Dear colleague,

Take a shell of d polarisation Gaussians on the oxygen atom of the process gas H₂O. What happens when its six Cartesian functions (6d) are replaced by five pure ones (5d)? And how does the answer respond to the exponent, the s basis, the orientation of the molecule and the angular momentum of the shell? All five predictions start from one transformation.

## The transformation

I use atomic units, put the oxygen at the origin and set $(-1)!!=1$. The integral

$$\int_{-\infty}^{\infty}x^{2a}e^{-2\alpha x^2}dx=\frac{(2a-1)!!}{(4\alpha)^a}\sqrt{\frac{\pi}{2\alpha}}\qquad(1)$$

normalises the Cartesian Gaussian $g_{abc}=N_{abc}\,x^ay^bz^ce^{-\alpha r^2}$, with $a+b+c=l$:

$$N_{abc}^2=\frac{(2\alpha/\pi)^{3/2}(4\alpha)^l}{(2a-1)!!\,(2b-1)!!\,(2c-1)!!}.$$

The pure Gaussian is $G_{lm}=N_l\,r^lC_{lm}e^{-\alpha r^2}$. Here $C_{lm}$ is a real spherical harmonic whose square integrates to $4\pi/(2l+1)$ over the sphere, with $C_{l0}=P_l(\cos\vartheta)$. The radial integral is half of (1) with $a=l+1$, so

$$N_l^2=\frac{(2\alpha/\pi)^{3/2}(4\alpha)^l}{(2l-1)!!}.$$

Write $r^lC_{lm}=\sum u_{abc}\,x^ay^bz^c$. Each monomial then acquires the factor $N_l/N_{abc}$:

$$G_{lm}=\sum t_{abc}\,g_{abc},\qquad t_{abc}=u_{abc}\sqrt{\frac{(2a-1)!!\,(2b-1)!!\,(2c-1)!!}{(2l-1)!!}}.\qquad(2)$$

For $l=2$ the polynomials are $z^2-\tfrac12(x^2+y^2)$, $\tfrac{\sqrt3}{2}(x^2-y^2)$, $\sqrt3\,xy$, $\sqrt3\,xz$ and $\sqrt3\,yz$. The square root in (2) is 1 for a square and $1/\sqrt3$ for a mixed product. Labelling each $g$ by its monomial gives

$$d_{z^2}=g_{zz}-\tfrac12(g_{xx}+g_{yy}),\qquad d_{x^2-y^2}=\tfrac{\sqrt3}{2}(g_{xx}-g_{yy}),$$

together with $d_{xy}=g_{xy}$, $d_{xz}=g_{xz}$ and $d_{yz}=g_{yz}$.

By (1), any two of $g_{xx},g_{yy},g_{zz}$ overlap by $1/3$. Their overlap matrix has the eigenvalue $2/3$ for the two pure combinations and $5/3$ for the sum, which normalises to

$$s=\frac{g_{xx}+g_{yy}+g_{zz}}{\sqrt5}\propto r^2e^{-\alpha r^2}.$$

This spherical function is what 5d discards. Since $g_{zz}=\tfrac{\sqrt5}{3}s+\tfrac23d_{z^2}$, it carries $5/9$ of the squared norm of $g_{zz}$.

## 1. Replace 6d by 5d

**Reasoning.** Assume a model molecule with a fixed one-electron Hamiltonian and the mirror planes $x=0$ and $y=0$, which the basis respects. Because $s$ is even under both reflections, levels odd under either one do not move. By the Rayleigh–Ritz principle, no remaining level can fall when a basis function is removed. The shift $\Delta E=E_{5d}-E_{6d}$ is therefore positive or zero.

**Calculation.** For its size I reduce the oxygen site to $H=-\tfrac12\nabla^2-Z/r$, with an assumed screened charge $Z$ = 1 and an assumed shell exponent $\alpha$ = 0.8 bohr⁻². All energies below belong to this model. The s basis is one normalised Gaussian $\varphi\propto e^{-\beta r^2}$. The pure d functions couple to neither $\varphi$ nor $s$, and radial integration gives, with $p=\alpha+\beta$,

$$\sigma=\langle s|\varphi\rangle=\sqrt{\frac{12}{5}}\,\frac{\alpha}{p}\left(\frac{4\alpha\beta}{p^2}\right)^{3/4},$$

$$h_{11}=\langle\varphi|H|\varphi\rangle=\frac{3\beta}{2}-2Z\sqrt{\frac{2\beta}{\pi}},\qquad h_{22}=\langle s|H|s\rangle=\frac{11\alpha}{10}-\frac{16Z}{15}\sqrt{\frac{2\alpha}{\pi}},$$

$$h_{12}=\langle s|H|\varphi\rangle=\sigma\left(3\beta-\frac{5\beta^2}{p}-\frac{4Z}{3}\sqrt{\frac p\pi}\right).$$

I choose $\beta=8Z^2/9\pi$ = 0.283 bohr⁻², which minimises the 5d level $E_{5d}=h_{11}$. Orthogonalising $s$ to $\varphi$ leaves a two-level problem with coupling $V$ and diagonal separation $D$. With $w=h_{12}-\sigma h_{11}$,

$$V=\frac{w}{\sqrt{1-\sigma^2}},\qquad D=\frac{h_{22}-h_{11}-2\sigma w}{1-\sigma^2},\qquad \Delta E=\sqrt{\frac{D^2}{4}+V^2}-\frac D2.\qquad(3)$$

The s level rises from −0.4634 to −0.4244 hartree, by 1.06 eV. The orbital is spherical in both bases, so the whole shift is a loss of radial freedom.

## 2. Halve or double the exponent

**Reasoning.** The coefficients (2) do not contain $\alpha$, so the share $5/9$ is unchanged. The energy responds through $w=\langle s|H-h_{11}|\varphi\rangle$. At $\alpha=\beta$, $s$ is a combination of $\varphi$ and $\partial\varphi/\partial\beta$; the energy is stationary in $\beta$, so $w=0$. Furthermore,

$$(H-h_{11})\varphi=\left(3\beta-2\beta^2r^2-Z/r-h_{11}\right)\varphi$$

is negative near the nucleus, where a very tight shell is concentrated. Hence $w$ is negative for very tight shells, and if it is positive just above $\alpha=\beta$, it must have a second zero at a larger exponent. Moving the exponent close to either zero should reduce the shift.

**Calculation.** With $q=\alpha/\beta$ and the chosen $\beta$,

$$w=\sigma\beta\left[\frac92-\frac{5}{1+q}-\sqrt{2(1+q)}\right].$$

The zeros are $q=1$ and $q=(49+5\sqrt{105})/16$ = 6.26. At both, $D$ is positive and $\Delta E$ vanishes. Our shell lies between them, where $w$ is positive, and (3) gives:

| $\alpha$ (bohr⁻²) | $q$ | $\sigma$ | $\Delta E$ (eV) |
|---|---|---|---|
| 0.40 | 1.41 | 0.887 | 0.406 |
| 0.80 | 2.83 | 0.943 | 1.06 |
| 1.6 | 5.65 | 0.795 | 0.0130 |

Halving the exponent lowers the shift by 61.7 %, and doubling it lowers the shift by 98.8 %.

Why do both changes lower the shift? The plot shows $\Delta E$ from (3) against $\alpha$ at fixed $Z$ = 1 and $\beta$ = 0.283 bohr⁻², with a peak between the two zeros of $w$ and our shell, at 0.8 bohr⁻², already part of the way down its right flank. Doubling the exponent takes the shell further down, almost to the second zero, whereas halving it carries the shell first up over the maximum and then down the left flank to below its starting value.

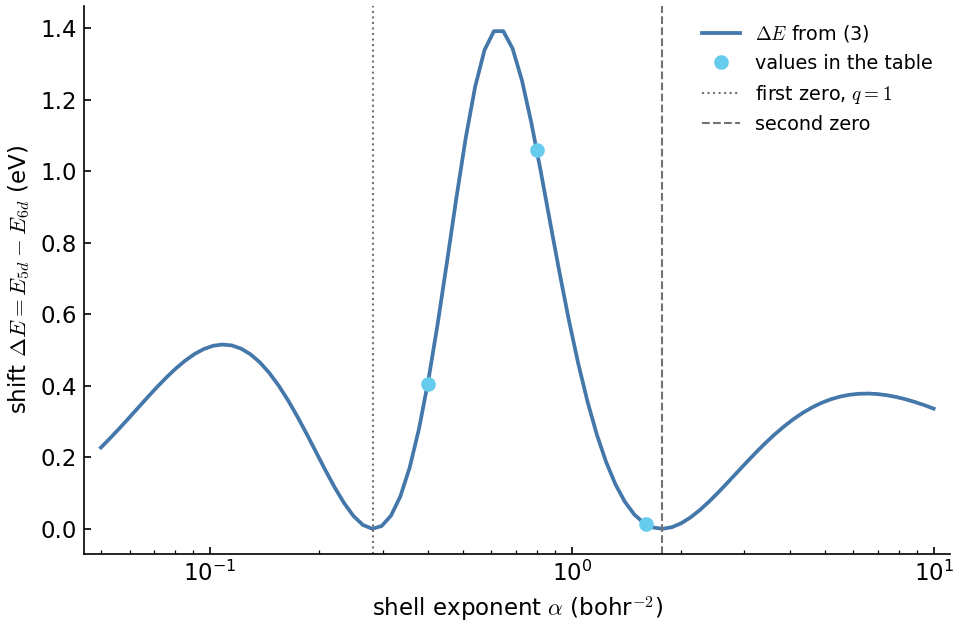

## 3. Improve the s basis

**Reasoning.** The lowest eigenvalue of $H$ is the hydrogenic $-Z^2/2$, and $E_{6d}$ cannot lie below it. Thus

$$0\le\Delta E\le E_{5d}+Z^2/2.$$

An s basis that brings $E_{5d}$ towards $-Z^2/2$ forces the difference between 6d and 5d towards zero.

**Calculation.** Restore the original $\alpha$ and replace $\varphi$ by three s Gaussians with assumed exponents $\beta_i$ of 0.5, 2.5 and 12.5 times $\beta$. With $P=\beta_i+\beta_j$, their overlap and Hamiltonian elements are

$$S_{ij}=\left(\frac{4\beta_i\beta_j}{P^2}\right)^{3/4},\qquad H_{ij}=S_{ij}\left(\frac{3\beta_i\beta_j}{P}-2Z\sqrt{\frac P\pi}\right).$$

Their elements with $s$ are $\sigma$ and $h_{12}$ evaluated at $\beta_i$. The lowest root of $\det(H_{ij}-ES_{ij})=0$ without $s$ is $E_{5d}$ = −0.4954 hartree. This bounds the shift by 124 meV, already below the result for one Gaussian. Including $s$ as a fourth function gives $\Delta E$ = 27.3 meV.

## 4. Turn the molecule

**Reasoning.** Rotate the molecule and its orbitals by an angle $\gamma$ about $x$. The five pure functions mix among themselves and $s$ is invariant, so no level moves in either basis. The sum of squared Cartesian coefficients, $Q=\sum t_{abc}^2$, does respond. Unit weight in $d_{z^2}$ or $d_{x^2-y^2}$ contributes $3/2$ to $Q$, the reciprocal of the overlap eigenvalue, whereas unit weight in $d_{yz}$ contributes 1. Turning $d_{z^2}$ transfers weight to $d_{yz}$, so $Q$ must fall.

**Calculation.** Insert $z'=z\cos\gamma+y\sin\gamma$ into $(3z'^2-r^2)/2$ and apply (2):

$$d_{z'^2}=-\tfrac12g_{xx}+\tfrac12(3\sin^2\gamma-1)\,g_{yy}+\tfrac12(3\cos^2\gamma-1)\,g_{zz}+\sqrt3\sin\gamma\cos\gamma\;g_{yz}.$$

The first three coefficients sum to zero, so no $s$ appears. Summing the four squares gives

$$Q=\tfrac32-\tfrac38\sin^22\gamma.$$

This falls by 18.75 % at $\gamma=\pi/6$ and by 25 % at $\gamma=\pi/4$, while the norm, with overlaps included, stays 1. To compare d weights between orientations, you should therefore square the coefficients of the pure functions.

## 5. Raise the shell from d to f

**Reasoning.** Since $N_{00l}=N_l$, the overlap $\langle g_{00l}|G_{l0}\rangle$ equals the coefficient of $P_l$ in $\cos^l\vartheta$. That is $l!/(2l-1)!!$, the reciprocal of the leading coefficient of $P_l$. Raising $l$ by one multiplies it by $(l+1)/(2l+1)$, which is below 1 for $l\ge1$. The discarded share of $g_{00l}$ must grow.

**Calculation.** For $r^3C_{30}=z^3-\tfrac32z(x^2+y^2)$, equation (2) gives

$$f_{z^3}=g_{zzz}-\frac{3}{2\sqrt5}\,(g_{xxz}+g_{yyz}).$$

By (1), $\langle g_{zzz}|g_{xxz}\rangle=1/\sqrt5$, so $\langle g_{zzz}|f_{z^3}\rangle=1-\tfrac35=\tfrac25$. The discarded share rises from 55.6 % for $g_{zz}$ to 84.0 % for $g_{zzz}$.

In passing from ten Cartesian to seven pure f functions, the three removed are $x$, $y$ and $z$ times $r^2e^{-\alpha r^2}$, all of p type. Levels of the model molecule that are odd under one of the two reflections, which the change from 6d to 5d left in place, can now rise as well. Levels odd under both stay where they were.

With best regards